# Thermal quenching of luminescence from an exponential tail

Dear colleague,

Thermal escape from a single trap depth gives a straight Arrhenius line, whereas escape from an exponential tail gives a luminescence yield that falls exponentially with $T$ itself. The six problems below derive this law, fix its temperature window and apply it to a model of your (Ga,In)(N,As) quantum wells at low excitation.

The conventions are these. The depth $E>0$ of a localised state is counted downwards from the mobility edge. The yield $y(T)$ is the number of photons emitted per exciton created, and $y_0$ is its limit for $T\to0$. An exciton moves, is captured and escapes as one particle. It leaves a localised state either by radiative recombination, at the rate $1/\tau_r$, or by thermal escape over the mobility edge, at the rate $\nu_0e^{-E/kT}$. Direct hops between localised states are left out of the model. The parameters $\nu_0$ and $\tau_r$ depend on neither $E$ nor $T$, and $\Lambda=\nu_0\tau_r>1$.

## Problem 1: one localised state

An exciton sits at depth $E$. Find the probability $q(E)$ that it emits a photon before it escapes, and the depth $E_d$ at which both outcomes are equally probable. What would an Arrhenius plot show if all states had this one depth and each escape ended without a photon?

**Solution.** Two competing processes with constant rates share the outcomes in proportion to their rates:

$$q(E)=\frac{1/\tau_r}{1/\tau_r+\nu_0e^{-E/kT}}=\frac{1}{1+\Lambda e^{-E/kT}} .$$

The value $q=1/2$ requires $\Lambda e^{-E/kT}=1$, so

$$E_d=kT\ln(\nu_0\tau_r).$$

Shallower excitons mostly escape and deeper ones mostly emit. For a single depth $1/q-1=\Lambda e^{-E/kT}$, and the logarithm of this quantity against $1/kT$ is a straight line of slope $-E$. This is the Arrhenius law.

## Problem 2: the exponential tail with a sharp boundary

Let the density of localised states be proportional to $e^{-E/E_0}$, and let every state capture with the same probability. Replace $q(E)$ by a step at $E_d$. What fraction $S$ of the captured excitons emits before escaping?

**Solution.** Equal capture probabilities make the depth distribution of captured excitons follow the density of states. Normalised, it is $P(E)=e^{-E/E_0}/E_0$. The step keeps the excitons deeper than $E_d$:

$$S=\int_{E_d}^{\infty}\frac{e^{-E/E_0}}{E_0}\,dE=e^{-E_d/E_0}.$$

Since $E_d$ is proportional to $T$, the exponent is linear in $T$:

$$S=e^{-T/T_0},\qquad kT_0=\frac{E_0}{\ln(\nu_0\tau_r)} .$$

The temperature moves the boundary $E_d$ through the tail, and the tail converts this linear motion into an exponential loss.

## Problem 3: the smooth boundary and the temperature window

Repeat the calculation with the full $q(E)$ of Problem 1. Write $a=kT/E_0$ and take $0<a<1$. In what sense does the exponential law survive?

**Solution.** We need

$$S=\int_0^\infty\frac{e^{-E/E_0}}{E_0}\,\frac{dE}{1+\Lambda e^{-E/kT}} .$$

Substitute $v=\Lambda e^{-E/kT}$. Then $e^{-E/E_0}=(v/\Lambda)^a$ and $dE=-kT\,dv/v$, which gives

$$S=a\Lambda^{-a}\int_0^{\Lambda}\frac{v^{a-1}}{1+v}\,dv .$$

Extend the upper limit to infinity. The integral is then Euler's, with the value $\pi/\sin\pi a$ for $0<a<1$. Because $\Lambda^{-a}=e^{-T/T_0}$,

$$S\simeq f(a)\,e^{-T/T_0},\qquad f(a)=\frac{\pi a}{\sin\pi a}.$$

The extension has added a part that is smaller than

$$a\Lambda^{-a}\int_\Lambda^\infty v^{a-2}\,dv=\frac{a}{(1-a)\Lambda}.$$

Divide this by $f(a)\Lambda^{-a}$ and use $\sin\pi a=\sin\pi(1-a)\le\pi(1-a)$. The relative error of the closed form is thus below

$$\Lambda^{a-1}=e^{-(E_0/k-T)/T_0}.$$

At fixed $a$, the term $-a\ln\Lambda=-T/T_0$ in $\ln S$ grows in magnitude with $\Lambda$, while $\ln f(a)$ stays fixed. The exponential is therefore the leading behaviour for large $\ln\Lambda$, and $f$ is a correction to its prefactor. "High temperature" in this law means $T\gg T_0$ together with $E_0/k-T\gg T_0$. For $a\ge1$ the extended integral diverges, so the closed form is confined to $kT<E_0$.

## Problem 4: recapture and the measured yield

An exciton above the mobility edge is captured by the tail with probability $r$, where $0<r<1$, and otherwise recombines without a photon. Let $r$ be independent of temperature, and let each capture draw a fresh depth from $P(E)$. Find $y_0/y-1$.

**Solution.** A newly created exciton starts above the edge, and an escaped one returns to the same situation. Hence

$$y=r\left[S+(1-S)\,y\right],\qquad y=\frac{rS}{1-r(1-S)} .$$

For $T\to0$ no exciton escapes, $S\to1$, and $y_0=r$. Dividing and subtracting 1,

$$\frac{y_0}{y}-1=(1-r)\left(\frac1S-1\right).$$

Recapture changes the prefactor and leaves the temperature dependence to $S$. With the sharp boundary of Problem 2,

$$\frac{y_0}{y}-1=(1-r)\left(e^{T/T_0}-1\right).$$

For $T\gg T_0$ the right-hand side is proportional to $e^{T/T_0}$. Once $(1-r)e^{T/T_0}\gg1$ as well, the yield itself follows

$$y\simeq\frac{y_0}{1-r}\,e^{-T/T_0}.$$

## Problem 5: what an Arrhenius plot does with this law

Suppose you plot $\ln(y_0/y-1)$ against $1/kT$ and read off a local activation energy

$$E_A=-\frac{d\ln(y_0/y-1)}{d(1/kT)} .$$

Find $E_A$ for the sharp-boundary law.

**Solution.** The constant $1-r$ drops out. With $d(1/kT)=-dT/(kT^2)$,

$$E_A=kT^2\frac{d}{dT}\ln\left(e^{T/T_0}-1\right)=\frac{kT^2}{T_0}\,\frac{1}{1-e^{-T/T_0}} .$$

For $T\gg T_0$ this becomes

$$E_A\simeq\frac{kT^2}{T_0}=E_d\,\frac{kT}{E_0}.$$

The slope grows as $T^2$, so no single activation energy describes the data. Nor does the local slope measure the boundary depth: for $kT<E_0$ this limiting form lies below $E_d$. Plotting $\ln(y_0/y-1)$ against $T$ instead gives a line of slope $1/T_0$ at $T\gg T_0$, within the sharp-boundary law.

## Problem 6: (Ga,In)(N,As) quantum wells at low excitation

Model the disorder in the well by an exponential tail of localised exciton states. Take the assumed values $E_0=$ 10 meV, $\nu_0=$ 10¹³ s⁻¹, $\tau_r=$ 10 ns and $r=$ 0.5. (a) Predict the quenching between 20 K and 80 K. (b) Recover $E_0$ from the model yields at 40 K and 60 K, with $\nu_0\tau_r$ known and $r$ unknown.

**Solution.** Low excitation enters as two premises. The tail states are almost all empty, so filling does not distort $P(E)$. Excitons do not meet one another, so the rates do not depend on their density. The balance is then linear in the number of excitons, and $y$ does not depend on the excitation power.

**(a)** The parameters give $\Lambda=$ 1.00 × 10⁵, $T_0=$ 10.1 K and $E_0/k=$ 116 K. In the table, $S$ is the full integral of Problem 3, $y/y_0$ follows from it through Problem 4, and $E_A$ is the sharp-boundary result of Problem 5.

| $T$ (K) | $E_d$ (meV) | $e^{-T/T_0}$ | $S$ | $y/y_0$ | $E_A$ (meV) |
|---|---|---|---|---|---|
| 20 | 19.8 | 0.137 | 0.144 | 0.252 | 3.96 |
| 40 | 39.7 | 0.0189 | 0.0232 | 0.0453 | 13.9 |
| 60 | 59.5 | 0.00260 | 0.00422 | 0.00840 | 30.9 |
| 80 | 79.4 | 3.57 × 10⁻⁴ | 9.12 × 10⁻⁴ | 0.00182 | 54.7 |

At 80 K the error bound $\Lambda^{a-1}$ of the closed form is 0.0280, and it is smaller in the rows above. Within this error bound, the fourth column is the third multiplied by $f(a)$, which reaches 2.62 in the last row.

The full integral $S$ is compared with the closed form $f(a)e^{-T/T_0}$ and the sharp-boundary law $e^{-T/T_0}$ in the plot against $T$, with $E_0=$ 10 meV and $\Lambda=$ 1.00 × 10⁵ held fixed. On the logarithmic scale the sharp-boundary law is a straight line, and $S$ rises further above it as $T$ grows. The closed form follows $S$ through most of the range and departs upwards from it as $T$ approaches $E_0/k$.

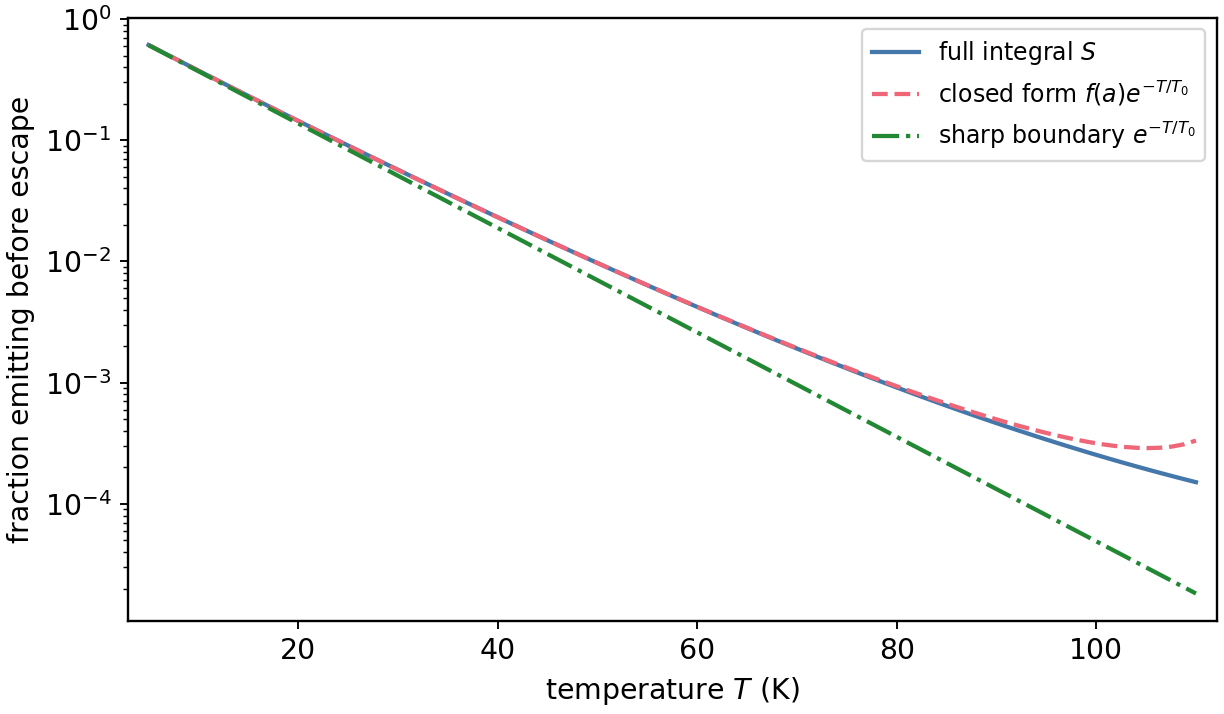

**(b)** Write $Q=y_0/y-1$ and label the two temperatures $T_b<T_c$. The model gives $Q_b=$ 21.1 and $Q_c=$ 118. Ignoring $f$, the slope of $\ln Q$ against $T$ is $1/T_0$, so the first estimate is

$$E_0^{(1)}=\frac{k(T_c-T_b)\ln\Lambda}{\ln(Q_c/Q_b)} .$$

This yields 11.5 meV, above the 10 meV put in. The sign of the deviation follows from Problem 3: $f$ grows with $T$, so it flattens the plot and raises the estimate.

To include $f$, neglect $S$ against 1 in Problem 4. Then $Q\,f(a)\simeq(1-r)e^{T/T_0}$, and the unknown $r$ cancels in the ratio:

$$\ln\frac{Q_c}{Q_b}+\ln\frac{f(kT_c/E_0)}{f(kT_b/E_0)}=\frac{k(T_c-T_b)\ln\Lambda}{E_0} .$$

The root next to the first estimate is $E_0=$ 9.84 meV, closer to the input. The equation has a second root at 5.57 meV. There the error bound $\Lambda^{a-1}$ at $T_c$ is 0.44, against 0.0042 for the first root. The second root thus lies outside the window in which the equation was derived, and it is discarded.

For your wells the procedure is the same: plot $\ln(y_0/y-1)$ against $T$, take the slope inside the window, and correct it by $f$. Under the premises above, the slope gives $E_0/\ln(\nu_0\tau_r)$. A value of $E_0$ follows once $\nu_0\tau_r$ is supplied independently.